Maximum neutral fraction of an amphoteric dangling bond

Problem

An amphoteric dangling bond can be empty (charge +e), singly occupied (neutral) or doubly occupied (charge −e), where e is the elementary charge. Use the premises below.

(a) Find its one-electron level E and its correlation energy U.
(b) Find the equilibrium fractions of the three charge states.
(c) Find the Fermi level at which the neutral fraction is largest, and the largest value.
(d) Confirm the result with the law of mass action.
(e) Find how the peak depends on U and on temperature, and find its width.
(f) Find the neutral fraction when the net charge of the centres is prescribed.
(g) Evaluate the results for a negative-U model of the K centre in silicon nitride.

Premises and conventions

P1. The sample contains N identical centres per unit volume. They do not interact with one another, they all lie at the same electrostatic potential, and their number is fixed.

P2. Each centre has one orbital, which holds n = 0, 1 or 2 electrons, and its charge is (1 − n)e. The empty orbital is a single state. The singly occupied orbital has two spin states, of equal energy because no magnetic field is applied. By the Pauli principle the doubly occupied orbital is a single state of zero spin. The electronic degeneracies for n = 0, 1, 2 are therefore g_n = 1, 2, 1. The model contains no further electronic states.

P3. The atoms around the centre move along one coordinate q with effective mass M. The origin of q is the equilibrium position of the neutral centre. With n electrons in the orbital, the potential energy is

V_n(q) = nε + ½n(n − 1)U_c + ½κq² − λ(n − 1)q.   (1)

Here ε is the orbital energy at q = 0, U_c > 0 is the repulsion between two electrons in the orbital, κ > 0 is the stiffness and λ is the force exerted on q per added electron. These parameters are independent of temperature and of the Fermi level.

P4. The centres are in equilibrium with a reservoir of heat and electrons at temperature T > 0 and chemical potential E_F, the Fermi level. The energies ε and E_F are measured from the same zero and increase toward weaker binding of an electron. Boltzmann's constant is k.

The fractions of positive, neutral and negative centres are written f₊, f₀ and f₋. On g, V, q and ℰ the subscript is the electron number n; on f and w it is the charge. The results hold within P1–P4, for either sign of U.

Solution

(a) The level E and the correlation energy U

Completing the square in the last two terms of (1) gives

½κq² − λ(n − 1)q = ½κ(q − q_n)² − (n − 1)²E_r,

with the equilibrium displacement q_n and the relaxation energy E_r defined by

q_n = (n − 1)λ/κ,   E_r = λ²/(2κ).   (2)

Each V_n is thus a parabola of the same stiffness κ, centred at q_n. Its minimum value is

ℰ_n = nε + ½n(n − 1)U_c − (n − 1)²E_r,

so that

ℰ₀ = −E_r,   ℰ₁ = ε,   ℰ₂ = 2ε + U_c − E_r.

Define E as the energy needed to add the first electron, and E + U as the energy needed to add the second, each taken between relaxed states. With this convention E contains no contribution from spin entropy. Then

E = ℰ₁ − ℰ₀ = ε + E_r,   (3)

U = ℰ₂ + ℰ₀ − 2ℰ₁ = U_c − 2E_r = U_c − λ²/κ.   (4)

Measured from ℰ₀, the three relaxed energies are 0, E and 2E + U.

By (4), U is also the energy change when two neutral centres turn into one positive and one negative centre. The transfer costs the repulsion U_c, and each of the two charged centres gains E_r by relaxing. The correlation energy is negative when λ²/κ > U_c.

(b) Equilibrium fractions

Because the centres are independent (P1), the grand partition function of the sample is a product of equal factors Ξ, one for each centre. The mean fraction of centres in a given state equals the probability that one centre is in that state.

For each n the motion along q is that of a harmonic oscillator with angular frequency ω = √(κ/M), which does not depend on n. The energy levels of a centre are therefore ℰ_n + ħω(v + ½), with v = 0, 1, 2, … and ħ the reduced Planck constant. By P4 the Gibbs distribution applies: a state with n electrons has a probability proportional to exp[−(energy − nE_F)/kT]. Summing over all states gives

Ξ = Σ_n Σ_v g_n exp{−[ℰ_n + ħω(v + ½) − nE_F]/kT}.

The sum over v is a geometric series with the same value for each n:

z_vib = Σ_v exp[−ħω(v + ½)/kT] = 1/[2 sinh(ħω/2kT)].

Here and below, a quantity written over 2kT is divided by the whole product 2kT. Taking out z_vib and exp(−ℰ₀/kT), and using the relative energies 0, E and 2E + U, we obtain

Ξ = z_vib exp(−ℰ₀/kT) (w₊ + w₀ + w₋),

with the weights

w₊ = 1,
w₀ = 2 exp[(E_F − E)/kT],
w₋ = exp[(2E_F − 2E − U)/kT].   (5)

The factor 2 in w₀ is the spin degeneracy. The common prefactor cancels from each probability, so the mass M drops out and

f₊ = w₊/Z,   f₀ = w₀/Z,   f₋ = w₋/Z,   with Z = w₊ + w₀ + w₋.   (6)

To bring these into a symmetric form, introduce

E_m = E + U/2,   y = (E_F − E_m)/kT,   a = exp(−U/2kT).   (7)

The number a is positive and independent of E_F. The exponents in (5) become

(E_F − E)/kT = y + U/2kT,   (2E_F − 2E − U)/kT = 2y,

and the weights become 1, (2/a) exp(y) and exp(2y). Multiplying all three by (a/2) exp(−y) leaves their ratios unchanged and turns them into (a/2) exp(−y), 1 and (a/2) exp(y). The sum of these is 1 + a cosh y. Hence

f₀ = 1/(1 + a cosh y),   (8)

f₊ = (a/2) exp(−y) f₀,   f₋ = (a/2) exp(y) f₀.   (9)

The neutral fraction is an even function of E_F − E_m. Reversing the sign of E_F − E_m exchanges f₊ and f₋.

(c) The maximum

At fixed T, differentiation of (8) gives

df₀/dE_F = −(1/kT) a sinh y/(1 + a cosh y)².   (10)

Since a > 0, the derivative has the sign opposite to that of sinh y. It is positive for y < 0, zero at y = 0 and negative for y > 0. The function f₀ therefore rises up to y = 0 and falls beyond it, so this point is its single and global maximum. Putting y = 0 and cosh y = 1 in (7) and (8) gives the result:

The neutral fraction peaks at E_F = E + U/2, where it has the value

f_max = 1/[1 + exp(−U/2kT)].   (11)

At the peak, (9) shows that the remaining centres are divided equally between the two charged states:

f₊ = f₋ = a/[2(1 + a)] = (1 − f_max)/2.   (12)

The position of the peak does not depend on temperature. By (3) and (4),

E_m = ε + E_r + (U_c − 2E_r)/2 = ε + U_c/2,

so at fixed ε and U_c it does not depend on λ either. Relaxation lowers the peak, through U, without moving it.

By P2 a neutral centre carries one unpaired spin and a charged centre carries none. The equilibrium density of unpaired spins on the centres is therefore Nf₀, and it cannot exceed Nf_max at any Fermi level.

(d) Confirmation by mass action

Consider the reaction 2D⁰ ⇌ D⁺ + D⁻, where D denotes the dangling bond. It conserves the number of electrons, so E_F cancels from the corresponding ratio of the weights (5):

f₊f₋/f₀² = w₊w₋/w₀² = ¼ exp(−U/kT) = a²/4.   (13)

The factor ¼ comes from the four spin states of the two neutral centres. The arithmetic mean of two positive numbers is at least their geometric mean, with equality when the numbers are equal. Applied to f₊ and f₋, with f₊ + f₀ + f₋ = 1 and (13), this gives

1 − f₀ = f₊ + f₋ ≥ 2√(f₊f₋) = a f₀.

Rearranging yields f₀ ≤ 1/(1 + a). Equality holds when f₊ = f₋, that is, when w₋ = 1, which by (5) means 2E_F = 2E + U. Both the height and the position in (11) are recovered.

(e) Dependence on U and T, and width of the peak

Sign of U. The number a decreases as U increases, so f_max increases with U. It exceeds ½ for U > 0 and is below ½ for U < 0. For U = 0 it equals ½: the four electronic states are then equally probable at the peak, and two of them are neutral. As T → 0, f_max tends to 1 for U > 0 and to 0 for U < 0. As |U|/kT → 0 it tends to ½ for either sign.

Negative U. For U < 0 we have a = exp(|U|/2kT) > 1, and (11) can be written

f_max = exp(−|U|/2kT)/[1 + exp(−|U|/2kT)].

For |U| ≫ kT this reduces to

f_max ≈ exp(−|U|/2kT).   (14)

The ratio of (14) to (11) is (1 + a)/a = 1 + 1/a. Thus (14) overestimates the peak by the relative amount exp(−|U|/2kT).

Activation energy. Put β = 1/kT, so that ln f_max = −ln[1 + exp(−βU/2)]. The activation energy of the peak value, defined as the negative slope of ln f_max against β, is

E_a = −d(ln f_max)/dβ = −(U/2)(1 − f_max).   (15)

For U < 0 it is positive, so the peak grows on heating, and it tends to |U|/2 as T → 0. The factor ½ expresses that the energy |U|, spent on one pair D⁺ + D⁻, produces two neutral centres.

Order of the charge states. Setting w₊ = w₀ and w₀ = w₋ in (5) gives the two crossing points

f₊ = f₀ at E_F = E − kT ln 2,
f₀ = f₋ at E_F = E + U + kT ln 2.   (16)

Their midpoint is E_m. The neutral state outnumbers the positive state above the first point, and it outnumbers the negative state below the second. A range of E_F in which it outnumbers each of them exists when the second point lies above the first, that is, when

U > −2kT ln 2.   (17)

For U < −2kT ln 2 there is no such range. The most populous state then changes directly from positive to negative as E_F passes E_m.

Width. By (8), f₀ equals half of f_max when 1 + a cosh y = 2(1 + a), or cosh y = 2 + 1/a. The two solutions lie symmetrically about y = 0, so the full width at half maximum, measured in E_F, is

Δ = 2kT arcosh[2 + exp(U/2kT)].   (18)

For U/kT → −∞ the exponential vanishes and Δ tends to 2kT arcosh 2 = 2kT ln(2 + √3), which is independent of U. For U/kT → +∞ we use arcosh x − ln(2x) → 0 at large x and find that Δ approaches U + 2kT ln 2, the distance between the crossing points (16).

(f) Prescribed net charge

Let se be the mean charge per centre. From (8) and (9),

s = f₊ − f₋ = −a sinh y/(1 + a cosh y).   (19)

Differentiating and using cosh²y − sinh²y = 1 gives

ds/dy = −a(a + cosh y)/(1 + a cosh y)².   (20)

This is negative for all y, so s falls steadily from +1 to −1 as E_F rises. Each s between these limits fixes one Fermi level. In particular, s = 0 corresponds to y = 0. If the centres carry no net charge, the Fermi level therefore lies at E_m and the neutral fraction takes its maximum value.

At y = 0, (20) gives ds/dy = −a/(1 + a), and hence

dE_F/ds = −kT[1 + exp(U/2kT)].   (21)

For U < 0 the magnitude of this slope lies between kT and 2kT, whereas for U > 0 it grows exponentially with U/2kT. In this sense centres with negative U pin the Fermi level at the peak.

For general s, the conditions f₊ + f₋ = 1 − f₀ and f₊ − f₋ = s give

f₊ = (1 − f₀ + s)/2,   f₋ = (1 − f₀ − s)/2.

Substitution into (13) yields (1 − f₀)² − s² = a²f₀². With t = 1/f₀ this becomes the quadratic equation

(1 − s²)t² − 2t + 1 − a² = 0,

whose roots are

t = {1 ± √[s² + a²(1 − s²)]}/(1 − s²).

Both charged fractions must be positive, which requires f₀ < 1 − |s|, or t > (1 + |s|)/(1 − s²). The root with the minus sign violates this condition. The root with the plus sign meets it, because the square root exceeds |s|. Therefore

f₀ = (1 − s²)/{1 + √[s² + a²(1 − s²)]}.   (22)

By (9), f₋/f₊ = exp(2y), so the Fermi level is given by

E_F − E_m = (kT/2) ln[(1 − f₀ − s)/(1 − f₀ + s)].   (23)

At s = 0 these two equations return f₀ = 1/(1 + a) and E_F = E_m, in agreement with (11).

(g) Numerical illustration: a negative-U model of the K centre

Represent the K centre in silicon nitride by a silicon dangling bond that obeys P1–P4. The following parameters are assumed, so the results belong to the model and are not measured properties of the nitride:

repulsion U_c = 0.5 eV,
stiffness κ = 10 eV/Å²,
coupling λ = 3 eV/Å,
density of centres N = 10¹⁹ cm⁻³.

The temperature is T = 300 K, so that kT = 25.85 meV.

Energies. By (2), the two charged states are displaced in opposite directions by 0.30 Å, and each gains E_r = 0.45 eV. Equation (4) then gives

U = U_c − 2E_r = −0.40 eV.

This lies below the threshold −2kT ln 2 = −35.8 meV of (17), so the neutral state is not the most populous state at any Fermi level.

Peak. The maximum lies at E_m = E + U/2, which is 0.20 eV below the one-electron level E. The exponent is −U/2kT = 7.736, giving a = 2290. From (11),

f_max = 4.36 × 10⁻⁴.

The largest equilibrium density of neutral centres, and thus of unpaired spins, is

Nf_max = 4.36 × 10¹⁵ cm⁻³.

With the coupling λ set to zero, U would equal U_c and the same formula would give f_max = 0.99994. The low peak of the model is thus caused by the relaxation.

Compared with a centre that does not relax (λ = 0), the model with λ = 3 eV/Å has a far lower and narrower maximum, as the plot of f₀ against E_F − E_m shows for these two couplings and two intermediate ones at fixed U_c = 0.5 eV, κ = 10 eV/Å² and T = 300 K. As λ grows and U falls from 0.50 eV to −0.40 eV, the broad plateau near f₀ = 1 shrinks to a peak of height 4.36 × 10⁻⁴ and full width at half maximum 68.11 meV. The maximum stays at E_F = E_m throughout.

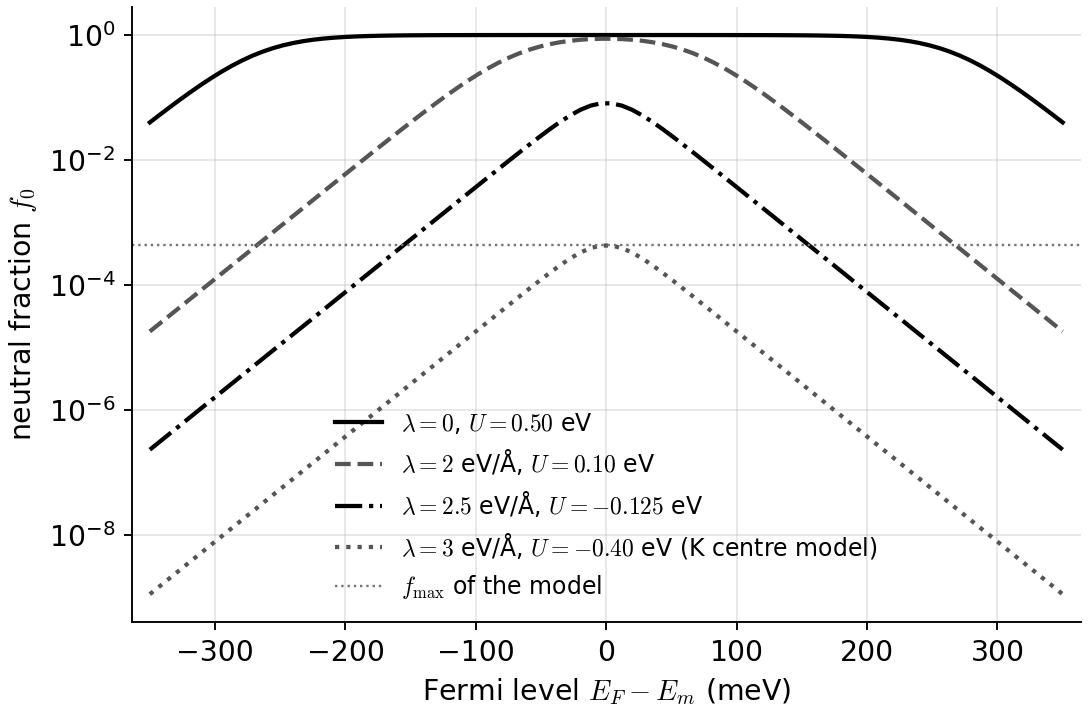

Shape. Equations (8) and (9) give the following fractions at and above the peak. At the same distances below the peak, f₊ and f₋ are exchanged.

E_F − E_m = 0:   f₊ = 0.4998,   f₀ = 4.36 × 10⁻⁴,   f₋ = 0.4998
E_F − E_m = 25 meV:   f₊ = 0.1263,   f₀ = 2.90 × 10⁻⁴,   f₋ = 0.8734
E_F − E_m = 50 meV:   f₊ = 0.02047,   f₀ = 1.24 × 10⁻⁴,   f₋ = 0.9794
E_F − E_m = 100 meV:   f₊ = 4.365 × 10⁻⁴,   f₀ = 1.82 × 10⁻⁵,   f₋ = 0.9995

By (18) the full width at half maximum is Δ = 68.11 meV, compared with the limiting value 2kT ln(2 + √3) = 68.09 meV.

Temperature. The activation energy (15) at 300 K is E_a = 0.1999 eV. In equilibrium at 600 K the peak stays at E_m and rises to f_max = 0.0205, larger by a factor of 46.9.

Net charge. At 300 K, let the centres hold 5 × 10¹⁸ excess electrons per cm³, so that s = −0.50. Equations (22) and (23) give f₀ = 3.78 × 10⁻⁴ and E_F − E_m = 14.2 meV. The density of neutral centres is then 3.78 × 10¹⁵ cm⁻³, below the maximum of 4.36 × 10¹⁵ cm⁻³ that the model reaches at zero net charge.